# Ionisation needed to sustain a discharge with a negative-ion core

A steady discharge must produce electrons as fast as it loses them. For a stratified plasma, two amplitudes suffice to turn this balance into a closed-form eigenvalue.

## Premises

Consider a model of an argon-diluted SF₆ discharge between walls at $x=\pm L$. The electron density $n(x)$ is steady and symmetric, so we solve for $0\le x\le L$.

- Negative ions occupy a core $x<l$ of prescribed half-width $l<L$, in which $n$ is taken to be uniform.
- In the halo $l<x<L$, negative-ion density and flux are neglected. The electron flux there is $\Gamma=-D_a n'$, with constant ambipolar diffusivity $D_a$.
- In both regions $\Gamma'=\nu n$, with the same constant net ionisation frequency $\nu>0$ (ionisation minus attachment).
- Density and flux are continuous, with $\Gamma(0)=0$ and $n(L)=0$.

## Two-amplitude model

With $\beta=\sqrt{\nu/D_a}$, the halo obeys $n''+\beta^2n=0$. The wall condition selects a sine, so each region needs one basis function:

$$
n=n_0\quad\text{(core)},\qquad n=A\sin[\beta(L-x)]\quad\text{(halo)}.
$$

Write $\theta=\beta(L-l)$. Density continuity requires $n_0=A\sin\theta$. The halo must carry away the core's net production, so $\nu n_0l=D_a\beta A\cos\theta$. Dividing this flux condition by $D_a\beta$ gives

$$
\begin{pmatrix}1&-\sin\theta\\ \beta l&-\cos\theta\end{pmatrix}
\begin{pmatrix}n_0\\A\end{pmatrix}=0 .
$$

A nonzero solution requires the determinant $\beta l\sin\theta-\cos\theta$ to vanish:

$$
\boxed{\cot[\beta(L-l)]=\beta l}
$$

This fixes $\nu$ and leaves the density scale free. A positive halo density requires $\theta<\pi$, and $\cot\theta=\beta l\ge0$ then restricts the root to $0<\theta\le\pi/2$.

## Closed-form solution

Set $u=\beta l$ and $s=l/L$. Then $\theta=\pi/2-\arctan u$, and $\beta L=\theta+u$ gives

$$
\beta L=\frac{\pi}{2}+u-\arctan u,\qquad s=\frac{u}{u+\theta}.
$$

As $u$ grows from zero, $\theta/u$ falls, so $s$ rises monotonically from 0 towards 1. Each core width therefore has one admissible root.

Without a core, $\beta L=\pi/2$ and the electropositive frequency is $\nu_0=D_a(\pi/2L)^2$. Since $d(\beta L)/du=u^2/(1+u^2)$ is positive for $u>0$, widening the core raises the required frequency.

For a small core, $u-\arctan u\simeq u^3/3$ and $u\simeq\pi s/2$. To leading order,

$$
\frac{\nu}{\nu_0}=\left(\frac{2\beta L}{\pi}\right)^2\simeq1+\frac{\pi^2}{6}s^3 .
$$

## Numbers

Take $L=$ 2 cm and an assumed $D_a=$ 2 m²/s. The model then has $\nu_0=$ 1.234 × 10⁴ s⁻¹, and the boxed equation gives:

| $l/L$ | $\beta L$ | $\nu$ (s⁻¹) | Rise over $\nu_0$ (%) | Cubic law (%) |
|---|---|---|---|---|
| 0.1 | 1.5721 | 1.236 × 10⁴ | 0.163 | 0.164 |
| 0.3 | 1.6035 | 1.286 × 10⁴ | 4.20 | 4.44 |
| 0.5 | 1.7207 | 1.480 × 10⁴ | 20.0 | 20.6 |

## Comparison with the general bound

Multiply the halo equation by $n$ and integrate by parts, using the halo-side slope $n'(l)=-\beta^2ln_0$. The boundary term supplies the core's share of $\int n^2dx$, leaving

$$
\frac{\nu}{D_a}=\frac{\int_0^L n'^2\,dx}{\int_0^L n^2\,dx}.
$$

By Wirtinger's inequality, this quotient is at least $(\pi/2L)^2$ for any continuous, piecewise smooth, nonzero profile with $n(L)=0$. Equality requires $n\propto\cos(\pi x/2L)$, which a flat core excludes.

For $l/L=$ 0.3, integrating the two-amplitude profile gives $L^2$ times the quotient as 2.571, equal to $(\beta L)^2$ and above $\pi^2/4=$ 2.467. The general bound thus establishes $\nu>\nu_0$, and the two-amplitude model gives the size of the increase.

Solving $\cot[\beta(L-l)]=\beta l$ for each core width gives this increase, $\nu/\nu_0-1$, which depends only on $l/L$ and is plotted with the cubic law $\pi^2s^3/6$ and the tabulated values. A narrow core costs almost no extra ionisation, but the required frequency climbs steeply as the halo thins. The cubic law stays close to the full root up to about $l/L=$ 0.5 and underestimates the rise for much wider cores.

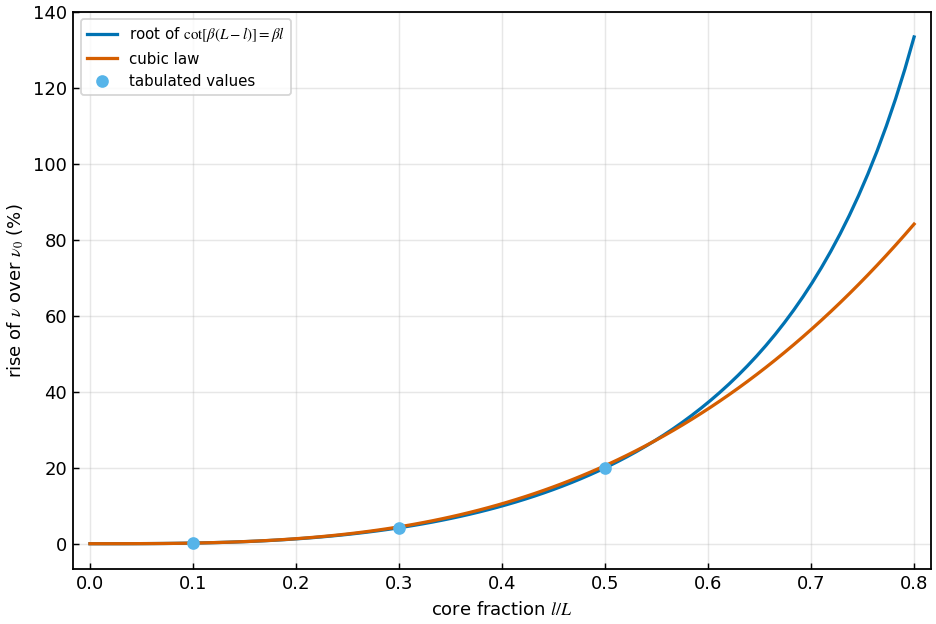

